Dear colleague,

The first calculation in this letter is \textbf{wrong}, and I mark it so before you read it. It concerns the column amplifier of your stacked sensor, with gain $G=4$ and effective load $C=0.2$~pF at $T=350$~K. With an assumed noise factor $g=1.5$ it gives an input-referred thermal noise of 47.6~$\mu$V rms, whereas the same model, solved correctly, gives 106~$\mu$V rms. The mistake is to divide $gkT/C$ by $G^2$ while forgetting that the amplifier's own noise reaches the output with the gain $1+G$.

\section*{The circuit and the conventions}

I model the column line as a noiseless voltage source $v_s$ of zero impedance. It is connected through an input capacitor $C_i$ to the summing node, whose voltage is $v_x$. A feedback capacitor $C_f$ joins the summing node to the output node, whose voltage is $v_o$, and a capacitor $C_L$ joins the output to ground. All voltages are small deviations from the operating point, and $G=C_i/C_f$.

The amplifier is a linear transconductor that draws the current $g_m(v_x+e_n)$ out of the output node. Its transconductance $g_m$ is independent of frequency, and it has no input capacitance, no input current and no output conductance. The voltage $e_n$ represents its thermal noise, which I take to be stationary, white and of zero mean; the model contains no other noise source. Spectral densities are one-sided, so that a variance is the integral of a density over the frequency $f$ from zero to infinity. The dimensionless noise factor $g$ is defined by the density $S_e$ of $e_n$, or equivalently by the density $S_i$ of the noise current $i_n=-g_me_n$ fed into the output node:
\begin{equation}
S_e=\frac{4gkT}{g_m},\qquad S_i=g_m^2S_e=4gkT\,g_m ,
\label{eq:source}
\end{equation}
where $k$ is Boltzmann's constant.

During the amplifying phase the reset switch is open, so the summing node floats and keeps its charge $Q=C_i(v_x-v_s)+C_f(v_x-v_o)$. A charge left there by the reset adds the constant $-Q/C_f$ to the settled output. That is a separate term from the amplifying-phase noise calculated here, and I set $Q=0$. Charge conservation then gives
\begin{equation}
v_x=\frac{G\,v_s+v_o}{1+G}.
\label{eq:node}
\end{equation}
The fraction of the output returned to the summing node is the feedback factor $\beta=1/(1+G)$. The balance of currents at the output node reads
\begin{equation}
C_L\,\dot v_o+C_f\,(\dot v_o-\dot v_x)=-g_m\,(v_x+e_n).
\label{eq:balance}
\end{equation}
By \eqref{eq:node}, $v_o-v_x=G(v_o-v_s)/(1+G)$, so the coefficient of $\dot v_o$ on the left is
\begin{equation}
C=C_L+\frac{G}{1+G}\,C_f .
\label{eq:load}
\end{equation}
This is the effective load: $C_L$ in parallel with the series combination of $C_i$ and $C_f$. Whenever I vary $G$ below, I hold $C$ fixed by adjusting $C_L$.

With $e_n=0$ and a time dependence $e^{st}$, equations \eqref{eq:node} and \eqref{eq:balance} give the signal transfer function
\begin{equation}
H_s(s)=\frac{v_o}{v_s}=-G\,\frac{1-sC_f/g_m}{1+s\tau},\qquad
\tau=\frac{C}{\beta g_m}=\frac{(1+G)\,C}{g_m}.
\label{eq:signal}
\end{equation}
There is a single pole, and a step of $v_s$ settles with the time constant $\tau$ to $-G$ times its height. I therefore refer an output variance $\sigma_o^2$ to the input by the definition
\begin{equation}
\sigma_{\rm in}^2=\frac{\sigma_o^2}{G^2}.
\label{eq:refer}
\end{equation}

For the numbers I assume, besides $g$, the values $g_m=20$~$\mu$A/V and $C_f=50$~fF. They imply $C_i=200$~fF, $C_L=160$~fF and $\tau=50$~ns. Every figure that rests on these assumed parameters is a property of the model.

\section*{The wrong attempt}

\emph{First step.} Take the amplifier with its output tied straight to its input and loaded by $C$. It acts as a conductance $g_m$, and $e_n$ reaches the output through $-1/(1+sC/g_m)$. A single pole of any time constant $\tau_0$ has the noise bandwidth
\begin{equation}
\int_0^\infty\frac{df}{1+(2\pi f\tau_0)^2}=\frac{1}{4\tau_0}.
\label{eq:band}
\end{equation}
With $\tau_0=C/g_m$ the output variance of this follower is
\begin{equation}
\sigma_{\rm fol}^2=\frac{4gkT}{g_m}\,\frac{g_m}{4C}=\frac{gkT}{C}.
\label{eq:follower}
\end{equation}

\emph{Second step.} The conductance has cancelled from \eqref{eq:follower}. Putting the capacitive divider into the loop lowers the conductance from $g_m$ to $\beta g_m$, but a quantity that has cancelled cannot matter, so the argument runs, and the output variance stays as it was:
\begin{equation}
\sigma_{o,\rm w}^2=\frac{gkT}{C}\qquad\text{(wrong)}.
\label{eq:wrongout}
\end{equation}
The subscript w marks the results of this attempt.

\emph{Third step.} Divide by the square of the signal gain, as \eqref{eq:refer} prescribes:
\begin{equation}
\sigma_{\rm in,w}^2=\frac{gkT}{G^2C}\qquad\text{(wrong)}.
\label{eq:wrongin}
\end{equation}
For your column the attempt gives 190~$\mu$V rms at the output and 47.6~$\mu$V rms at the input, and it promises that each doubling of the gain halves the input-referred rms noise. Equation \eqref{eq:wrongin} has the dimension of a squared voltage, is proportional to $T/C$ and is independent of $g_m$. The correct result will share all three properties, so none of them can expose the error.

\section*{The symptom}

The attempt makes the complete stage quieter than the amplifier inside it. To see this, convert the claimed variance back into a spectral density. The noise enters \eqref{eq:balance} as a white current, with no time derivative, and it drives a circuit whose single pole has the time constant $\tau$ of \eqref{eq:signal}. The output spectrum must therefore have the form $S_o(f)=S_o(0)/[1+(2\pi f\tau)^2]$, and \eqref{eq:band} gives $\sigma_o^2=S_o(0)/(4\tau)$. Any claim about the variance is thus also a claim about the input-referred density at zero frequency,
\begin{equation}
S_{\rm in}=\frac{S_o(0)}{G^2}=4\tau\,\sigma_{\rm in}^2 .
\label{eq:density}
\end{equation}
Inserting \eqref{eq:wrongin} and the value of $\tau$, I find
\begin{equation}
S_{\rm in,w}=\frac{4gkT}{g_m}\,\frac{1+G}{G^2}=S_e\,\frac{1+G}{G^2}\qquad\text{(wrong)}.
\label{eq:symptom}
\end{equation}
This lies below $S_e$ as soon as $G^2>1+G$, that is, for $G>(1+\sqrt5)/2$, and it tends to zero as $G$ grows. At your gain it is $5/16$ of $S_e$. The model amplifier has an input noise of 38.1~nV/$\sqrt{\rm Hz}$, yet the attempt credits the stage built around it with 21.3~nV/$\sqrt{\rm Hz}$.

The circuit cannot do this. By \eqref{eq:node}, the voltage to which the transconductor responds is
\begin{equation}
v_x+e_n=\frac{G}{1+G}\,v_s+e_n+\beta v_o .
\label{eq:sum}
\end{equation}
The signal enters this sum attenuated by $G/(1+G)$, while the noise enters at full strength. At zero frequency the left side of \eqref{eq:balance} vanishes, so the output adjusts itself to cancel the first two terms together and treats them alike. A given $e_n$ is then equivalent to a source voltage of larger magnitude, and hence $S_{\rm in}\ge S_e$ at every gain. Equation \eqref{eq:symptom} violates this bound.

The contradiction is sharpest if you let $C_f$ tend to zero at fixed $C_i$. Then $G\to\infty$, the feedback disappears and $v_x=v_s$, so the source drives the bare amplifier, whose input-referred density is $S_e$ by definition. According to \eqref{eq:symptom}, removing the feedback capacitor would have made that amplifier noiseless.

\section*{The faulty line}

Equation \eqref{eq:follower} is correct for the follower, and the third step applies a definition. The faulty line is \eqref{eq:wrongout}, which carries the follower's variance over to a loop with $\beta<1$. Setting the sum \eqref{eq:sum} to zero gives the settled response to constant $v_s$ and $e_n$:
\begin{equation}
v_o=-G\,v_s-(1+G)\,e_n .
\label{eq:static}
\end{equation}
The magnitude of the signal gain is $G$, but that of the noise gain is $1/\beta=1+G$: to cancel $e_n$ at the summing node, the output has to move far enough to overcome the divider. Compared with the follower, the low-frequency output density is multiplied by $(1+G)^2$, while the noise bandwidth is divided by $1+G$. The second step took these two changes to cancel. One factor of $1+G$ survives.

The cancellation fails because the divider changes the damping without changing the noise current. Consider a node of capacitance $C$, damped by a conductance $Y$ and fed by a white current of density $S$. Its low-frequency voltage density is $S/Y^2$ and its time constant is $C/Y$, so \eqref{eq:band} gives
\begin{equation}
\sigma^2=\frac{S}{Y^2}\,\frac{Y}{4C}=\frac{S}{4YC}.
\label{eq:general}
\end{equation}
For a resistor in thermal equilibrium, the Johnson--Nyquist law $S=4kTY$ ties the noise to the damping, and $Y$ drops out to leave $kT/C$. In the follower, $S=4gkTg_m$ and $Y=g_m$ are tied in the same way. In the column amplifier the damping is $Y=\beta g_m$, because the transconductor senses the fraction $\beta$ of the output, but $S$ is still $4gkTg_m$. The output node therefore fluctuates as if it were damped by a resistor at the temperature $g(1+G)T$, which in the model is 7.5 times the temperature of the circuit.

\section*{The mended derivation}

Set $v_s=0$, so that $v_x=\beta v_o$, and keep $e_n$ in \eqref{eq:balance}. With the effective load \eqref{eq:load}, the equation of motion is
\begin{equation}
C\,\dot v_o+\beta g_m\,v_o=-g_m e_n=i_n ,
\label{eq:motion}
\end{equation}
and the noise transfer function is
\begin{equation}
H_n(s)=\frac{v_o}{e_n}=-\frac{1+G}{1+s\tau}.
\label{eq:noise}
\end{equation}
It has the pole of the signal path and the zero-frequency gain found in \eqref{eq:static}. The stationary output variance is the integral of $S_e|H_n(2\pi if)|^2$ over frequency:
\begin{equation}
\sigma_o^2=\frac{S_e\,(1+G)^2}{4\tau}
=\frac{4gkT}{g_m}\,(1+G)^2\,\frac{g_m}{4(1+G)C}
=\frac{gkT\,(1+G)}{C}.
\label{eq:out}
\end{equation}
This replaces \eqref{eq:wrongout}. Dividing by $G^2$, I obtain the input-referred variance of the amplifying phase,
\begin{equation}
\boxed{\;\sigma_{\rm in}^2=\frac{gkT\,(1+G)}{G^2C}\;}
\label{eq:result}
\end{equation}
It holds for the linear single-pole transconductor with the white noise \eqref{eq:source}, a source of zero impedance and the feedback factor $1/(1+G)$, once the variance has become stationary. Writing it as
\begin{equation}
\sigma_{\rm in}^2=\frac{gkT}{GC}\left(1+\frac1G\right)\simeq\frac{gkT}{GC}\qquad(G\gg1)
\label{eq:high}
\end{equation}
shows that at high gain the rms noise falls as $G^{-1/2}$, where the attempt had $G^{-1}$. The high-gain form falls short of the full variance by the fraction $1/(1+G)$.

The symptom is now gone. Equations \eqref{eq:density} and \eqref{eq:result} give
\begin{equation}
S_{\rm in}=S_e\left(\frac{1+G}{G}\right)^2 ,
\label{eq:cured}
\end{equation}
which exceeds $S_e$ at every finite gain and tends to $S_e$ when the feedback capacitor is removed. In the model it corresponds to 47.6~nV/$\sqrt{\rm Hz}$. In the opposite limit $C_i\to0$ we have $G\to0$ and $v_x=v_o$, and \eqref{eq:out} returns the follower's variance \eqref{eq:follower}, as it must.

\section*{The same result in the time domain}

Since you sample the output at a finite time, I also derive how the stationary value is approached. A white current of one-sided density $S_i$ has the correlation $\langle i_n(t)\,i_n(t')\rangle=\tfrac12S_i\,\delta(t-t')$. If the amplifying phase begins at $t=0$, the solution of \eqref{eq:motion} is
\begin{equation}
v_o(t)=v_o(0)\,e^{-t/\tau}+\frac1C\int_0^t e^{-(t-t')/\tau}\,i_n(t')\,dt' .
\label{eq:solution}
\end{equation}
The initial value is uncorrelated with the later noise, so the variance $V(t)$ of the output is
\begin{equation}
V(t)=V(0)\,e^{-2t/\tau}+\frac{S_i\tau}{4C^2}\left(1-e^{-2t/\tau}\right).
\label{eq:growth}
\end{equation}
Its limit is $S_i\tau/(4C^2)=gkT(1+G)/C$, in agreement with \eqref{eq:out}. Differentiation gives the balance
\begin{equation}
\frac{dV}{dt}=\frac{S_i}{2C^2}-\frac{2V}{\tau},
\label{eq:rate}
\end{equation}
in which the first term is the variance supplied by the noise per unit time and the second is the variance removed by the loop. At the attempt's value $V=gkT/C$, the loop removes the fraction $1/(1+G)$ of what is supplied. That value cannot be stationary: the variance goes on rising.

Sampling early does not rescue the wrong figure. Let a signal step be applied at $t=0$, and let $\epsilon=e^{-t/\tau}$ be the fraction of its transient that remains at the sampling time. Because $V(0)\ge0$, equation \eqref{eq:growth} implies $V(t)\ge(1-\epsilon^2)\,\sigma_o^2$. For $V(t)$ to be as small as $gkT/C$ you would need
\begin{equation}
\epsilon\ge\sqrt{\frac{G}{1+G}},\qquad\text{that is,}\qquad
t\le\frac{\tau}{2}\ln\frac{1+G}{G}.
\label{eq:early}
\end{equation}
In the model this means sampling within 5.58~ns of the step, while at least 89.4\,\% of the transient remains.

Nor does subtracting two samples remove the missing factor. By \eqref{eq:solution}, two samples separated by a time $\Delta$ in the stationary part of one amplifying phase have the covariance $\sigma_o^2e^{-\Delta/\tau}$. The constant $-Q/C_f$ drops out of their difference, whose input-referred variance is
\begin{equation}
\sigma_{\rm diff}^2=2\,\sigma_{\rm in}^2\left(1-e^{-\Delta/\tau}\right).
\label{eq:diff}
\end{equation}
This is proportional to $\sigma_{\rm in}^2$, so the use of \eqref{eq:wrongin} makes it too small by the same factor at every separation.

\section*{The size of the error in your column}

The ratio of the correct variance to the wrong one is
\begin{equation}
\frac{\sigma_{\rm in}^2}{\sigma_{\rm in,w}^2}=1+G ,
\label{eq:ratio}
\end{equation}
independent of $g$, $g_m$, $C$ and $T$. At $G=4$ it is 5 in variance and 2.24 in rms voltage. The attempt omits 80\,\% of the variance, and its rms value is 55.3\,\% too low.

At 0.2~pF and 350~K, $\sqrt{kT/C}$ is 155~$\mu$V. The input-referred rms noise is therefore $\sqrt g$ times 86.9~$\mu$V, where the attempt gives $\sqrt g$ times 38.9~$\mu$V. With the assumed $g=1.5$ these become the two figures of my first paragraph, 106 and 47.6~$\mu$V. The high-gain form \eqref{eq:high} gives 95.2~$\mu$V, which is 10.6\,\% below the correct value. For two samples at an assumed separation $\Delta=500$~ns, equation \eqref{eq:diff} gives 150~$\mu$V rms, against 67.3~$\mu$V from the wrong variance.

To express the error in charge, assume a conversion gain of 80~$\mu$V per electron, measured at the input of the column amplifier, and allow this noise term an assumed budget of 1 electron rms in a single sample. The attempt predicts 0.595 electrons and passes the design. The correct value is 1.33 electrons, and the design fails. If $\sigma_b$ denotes the budget as an rms voltage, solving \eqref{eq:result} for the load at fixed gain, or for the gain at fixed load, gives
\begin{equation}
C_b=\frac{gkT\,(1+G)}{G^2\sigma_b^2},\qquad
G_b=\frac{1+\sqrt{1+4a}}{2a},\qquad a=\frac{\sigma_b^2\,C}{gkT}.
\label{eq:design}
\end{equation}
You can meet the budget by raising the effective load to 0.354~pF, which at unchanged $g_m$ lengthens $\tau$ to 88.5~ns, or by raising the gain to 6.53, which lengthens it to 75.3~ns. The second choice settles faster because, by \eqref{eq:density} and \eqref{eq:cured}, the product $\sigma_{\rm in}^2\tau=S_e(1+G)^2/(4G^2)$ decreases with $G$.

The plot below shows the input-referred rms noise against the gain on logarithmic axes, with $C=0.2$~pF, $T=350$~K and $g=1.5$ held fixed. The correct result \eqref{eq:result} approaches the high-gain form \eqref{eq:high} from above, while the wrong attempt \eqref{eq:wrongin} falls more steeply, as $G^{-1}$. At your gain $G=4$ the assumed budget of 80~$\mu$V lies between the wrong curve and the correct one, which comes down to it only at $G_b=6.53$.

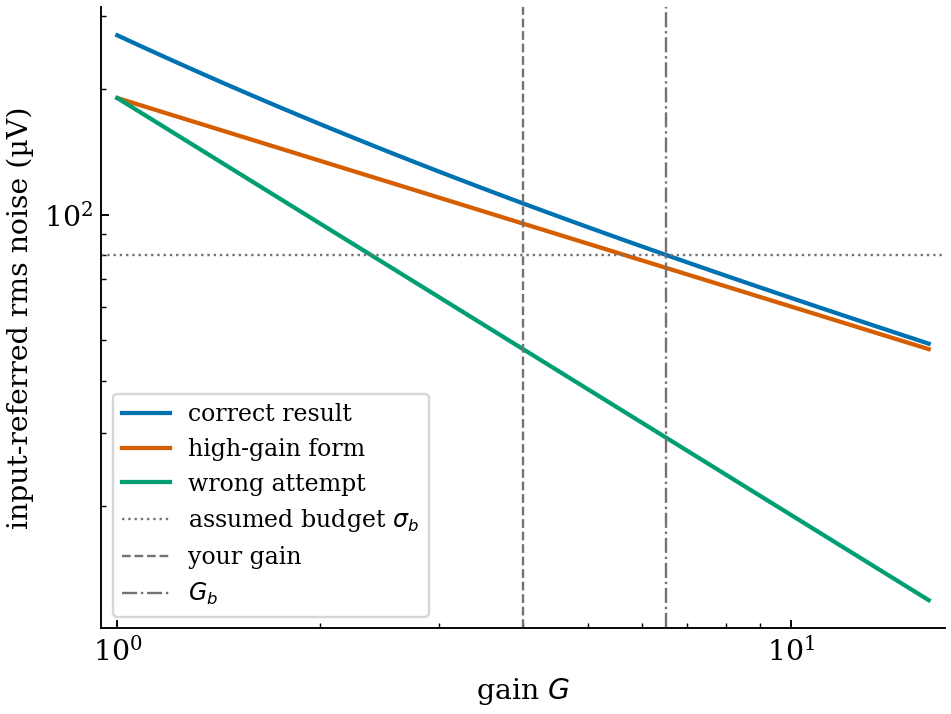

The error grows with the gain, as the following rms voltages show. They are in $\mu$V, for the same $g$, $C$ and $T$; the attempt puts the output noise at 190~$\mu$V in every row.

\begin{center}
\begin{tabular}{ccccc}
\hline
$G$ & output, \eqref{eq:out} & input, \eqref{eq:result} & high gain, \eqref{eq:high} & wrong, \eqref{eq:wrongin}\\
\hline
1 & 269 & 269 & 190 & 190\\
2 & 330 & 165 & 135 & 95.2\\
4 & 426 & 106 & 95.2 & 47.6\\
8 & 571 & 71.4 & 67.3 & 23.8\\
16 & 785 & 49.1 & 47.6 & 11.9\\
\hline
\end{tabular}
\end{center}

A variance measured at one gain cannot separate the two formulas if $g$ is a free parameter, because the wrong one fits it with the apparent noise factor $g(1+G)$. A sweep of the gain at fixed $g$ does separate them. On going from gain 4 to gain 8 at fixed $C$, the attempt has the input-referred rms noise fall to one half, whereas \eqref{eq:result} has it fall to 0.671 of its former value. Hold the input at a fixed voltage, take the variance of the output within the amplifying phase at each gain, and plot $C\sigma_o^2/(kT)$ against $G$: the wrong attempt predicts a horizontal line at height $g$, and the mended derivation predicts a straight line whose slope and intercept are both $g$.

With best regards.